DONOR DIFFUSION BY TRIPLY NEGATIVE GALLIUM VACANCIES
Si delta doping in GaAs during annealing

1. Result and conventions

A donor on the gallium sublattice moves by exchange with gallium vacancies V³⁻. With the vacancies at equilibrium, its effective diffusivity is

D_eff = D_int (n/n_i)³ [1 + C/√(C² + 4n_i²)],

n = ½[C + √(C² + 4n_i²)],

D_int ∝ P^(1/4) at fixed temperature.

Symbols:
- C: concentration of donors Si⁺ on gallium sites.
- n, p, n_i: electron, hole and intrinsic concentrations.
- P: partial pressure of As₄ over the crystal.
- D_int: donor diffusivity at n = n_i. It depends on T and P.
- q > 0: elementary charge. k: Boltzmann constant.
- φ: electrostatic potential, zero where n = n_i.
- u = qφ/kT: reduced potential.
- J: donor flux along x. A prime means d/dx.

D_eff is defined by J = −D_eff C′.

Common premises:
(a) T and P are uniform. Electrons, holes, vacancies and the As₄ gas are in mutual equilibrium.
(b) Carriers obey Boltzmann statistics, so n = n_i e^u and np = n_i².
(c) Each donor is singly ionised and sits on a gallium site.
(d) Vacancies and donor–vacancy pairs are dilute compared with donors. Their charge is left out of the neutrality condition n = p + C.

2. Derivation A: electrochemical potentials

Step A1. Vacancy concentration.
Arsenic from the gas builds a new arsenic site together with a vacant gallium site:

¼ As₄(g) + 3e⁻ ⇌ As_As + V³⁻.

Both sides carry charge −3q. Equilibrium requires

η_V + μ(As_As) = ¼ μ(As₄) + 3η_e.

The potentials are

η_V = const + kT ln C_V − 3qφ,
η_e = const + kT ln n − qφ,
μ(As₄) = const + kT ln P.

For dilute defects μ(As_As) is constant at fixed T. The terms in φ cancel, which leaves

C_V = K P^(1/4) n³,

where K depends on T. The power 1/4 comes from one arsenic atom being a quarter of an As₄ molecule. The power 3 comes from the three captured electrons.

Step A2. Donor mobility.
A donor jumps when a vacancy sits next to it. Take the exchange frequency, the correlation factor and the donor–vacancy binding factor as independent of n. The jump rate is then proportional to C_V, and so is the donor's diffusivity D* at uniform n. Normalising at n = n_i gives

D* = D_int (n/n_i)³, with D_int ∝ P^(1/4).

Here n_i is fixed by T.

Step A3. Driving force.
The equilibrium of A1 makes η_V uniform, because μ(As₄) and η_e are uniform. Equilibrium of GaAs with the gas also fixes the chemical potential of gallium. Vacancies and host atoms therefore supply no driving force, and cross terms in the linear flux law vanish. For dilute donors what remains is

J = −(D*C/kT) η_D′, with η_D = const + kT ln C + qφ.

Since qφ = kT ln(n/n_i),

J = −D* (C′ + C n′/n).

The second term is drift. Electrons spread out from the doped layer and leave a field that pushes the positive donors outward.

Step A4. Neutrality.
Insert p = n_i²/n into n = p + C:

n² − Cn − n_i² = 0.

The positive root is n = ½[C + √(C² + 4n_i²)]. Differentiation gives

dn/dC = ½[1 + C/√(C² + 4n_i²)] = n/√(C² + 4n_i²).

Step A5. Assembly.
Write n′ = (dn/dC) C′. Then

C n′/n = C C′/√(C² + 4n_i²),

J = −D_int (n/n_i)³ [1 + C/√(C² + 4n_i²)] C′.

The factor in front of −C′ is D_eff.

3. Derivation B: flux of charged pairs

This route assigns no mobility to the isolated donor. The carrier is a pair (SiV)²⁻, whose charge is +q − 3q = −2q.

Step B1. Pair concentration.
Form the pair directly from donor, gas and electrons:

Si⁺ + ¼ As₄(g) + 3e⁻ ⇌ (SiV)²⁻ + As_As.

The law of mass action gives

C_P = K_P P^(1/4) C n³ = K_P P^(1/4) n_i³ C e^(3u).

Step B2. Pair flux.
Let D_P be the diffusivity of a pair, independent of n. The Einstein relation for charge −2q gives

J_P = −D_P (C_P′ − 2C_P u′) = −D_P e^(2u) (C_P e^(−2u))′.

Each pair carries one donor, so J = J_P. Define

D_int = D_P K_P P^(1/4) n_i³.

Then

J = −D_int e^(2u) (C e^u)′.

Step B3. Use the potential as the variable.
With n = n_i e^u and p = n_i e^(−u), neutrality reads

C = 2n_i sinh u.

Therefore

C e^u = n_i (e^(2u) − 1),
(C e^u)′ = 2n_i e^(2u) u′,
J = −2D_int n_i e^(4u) u′.

The concentration gradient is

C′ = 2n_i cosh u · u′.

Step B4. Divide.

D_eff = −J/C′ = D_int e^(4u)/cosh u.

Because e^u/cosh u = 1 + tanh u,

D_eff = D_int e^(3u) (1 + tanh u).

At u = 0 this equals D_int, so the constant defined in B2 is the intrinsic diffusivity of derivation A.

Step B5. Return to concentrations.
From sinh u = C/(2n_i),

cosh u = √(C² + 4n_i²)/(2n_i),
tanh u = C/√(C² + 4n_i²).

With e^u = n/n_i, the formula of section 1 follows.

4. Limits

Low doping, C/n_i → 0: n → n_i and D_eff → D_int.

High doping, C/n_i → ∞: n/C → 1 and the bracket tends to 2. Hence

D_eff → 2D_int (C/n_i)³.

For the first correction set r = n_i/C. Then

(n/C)³ = 1 + 3r² + …,
bracket = 2(1 − r² + …),
D_eff = 2D_int (C/n_i)³ (1 + 2r² + …).

D_eff/D_int is plotted against C/n_i on logarithmic axes, together with its two limits; in these ratios no other parameter remains. The limits cross at C/n_i = 0.794, where the full formula lies a factor of 4.37 above both. It runs from the flat limit at low doping to the cubic one at high doping.

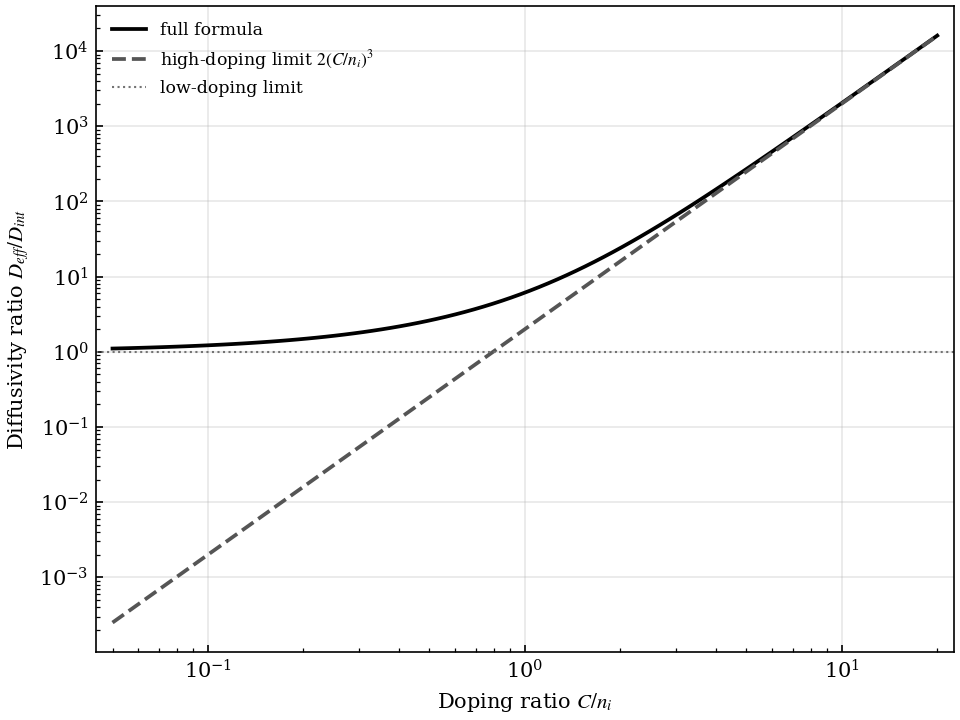

The pair picture splits the factor 2 into two parts. At high doping C_P ∝ C⁴, so pair diffusion contributes 4. Drift of the doubly negative pair acts inward and contributes −2.

Pressure: at fixed T and C, n is fixed. A 16-fold rise in P doubles D_int, and with it D_eff.

5. A delta-doped layer

Model: a Si sheet in GaAs has spread to a Gaussian of standard deviation σ = 40 nm. Its sheet density is S = 10¹³ cm⁻², and the anneal is at T = 1100 K. Assumed parameters are n_i = 10¹⁷ cm⁻³ and D_int = 10⁻¹⁷ cm²/s at the chosen P. The numbers below belong to this model.

The profile is C(x) = C₀ exp(−x²/2σ²). Integration over x gives

C₀ = S/(√(2π) σ) = 9.97 × 10¹⁷ cm⁻³.

At the centre n/n_i = 10.1 and the bracket is 1.98. The local diffusivities are:

x/σ | C (cm⁻³) | n/n_i | D_eff (cm²/s)
0 | 9.97 × 10¹⁷ | 10.1 | 2.02 × 10⁻¹⁴
1 | 6.05 × 10¹⁷ | 6.21 | 4.67 × 10⁻¹⁵
2 | 1.35 × 10¹⁷ | 1.88 | 1.04 × 10⁻¹⁶
3 | 1.11 × 10¹⁶ | 1.06 | 1.25 × 10⁻¹⁷

The centre's diffusivity is 195 times that at x = 2σ. The high-doping limit gives 1.98 × 10⁻¹⁴ cm²/s at the centre, against 2.02 × 10⁻¹⁴ cm²/s from the full formula.

Initial decay of the peak.
Since pairs are dilute, donor conservation reads

∂C/∂t = (D_eff C′)′ = D_eff C″ + (dD_eff/dC)(C′)².

At x = 0, C′ = 0 and C″ = −C₀/σ². Thus

∂C/∂t = −C₀/τ, with τ = σ²/D_eff(C₀) = 790 s.

This τ is the initial time constant. D_eff falls as the peak falls, because both e^(3u) and 1 + tanh u increase with C. With 16 times the As₄ pressure at the same temperature, the initial time constant is 395 s.

Neutrality check.
Poisson's equation gives

n − p − C = (εε₀kT/q²) u″.

Evaluate the right side on the neutral profile. There u′ = C′/√(C² + 4n_i²), so at the centre

u″ = −C₀/[σ²√(C₀² + 4n_i²)].

The magnitude of the residual, as a fraction of C₀, is

δ = εε₀kT/[q²σ²√(C₀² + 4n_i²)].

Take the static dielectric constant ε = 12.87 (compiled 300 K value, Rakita 2019) and assume that it holds at the anneal temperature. Then δ = 0.0414, less than one twentieth. Since δ ∝ 1/σ² at fixed C₀, a narrower layer of the same peak concentration has a larger residual.

6. What each route assumes

Both routes use premises (a) to (d). The cubic factor requires V³⁻ to be the vacancy charge state that carries the diffusion. The bracket requires singly charged donors and local neutrality. The pressure law requires an ideal As₄ gas in equilibrium with the crystal.

Derivation A further assumes:
- A linear flux law for dilute donors.
- An exchange frequency, correlation factor and binding factor independent of n.
- Uniform potentials of vacancies and host atoms, which remove the cross terms.
It does not require a pair to survive as a separate mobile species.

Derivation B further assumes:
- A mobile pair of charge −2q that carries the donor flux.
- Local equilibrium between pairs, isolated donors, electrons and gas.
- The Einstein relation for the pair, with D_P independent of n.
It does not require a separate mobility law for the isolated donor.

Route A obtains the bracket from the outward drift of a donor of charge +q. Route B obtains it from the steep gradient of the pair concentration, reduced by the inward drift of a carrier of charge −2q.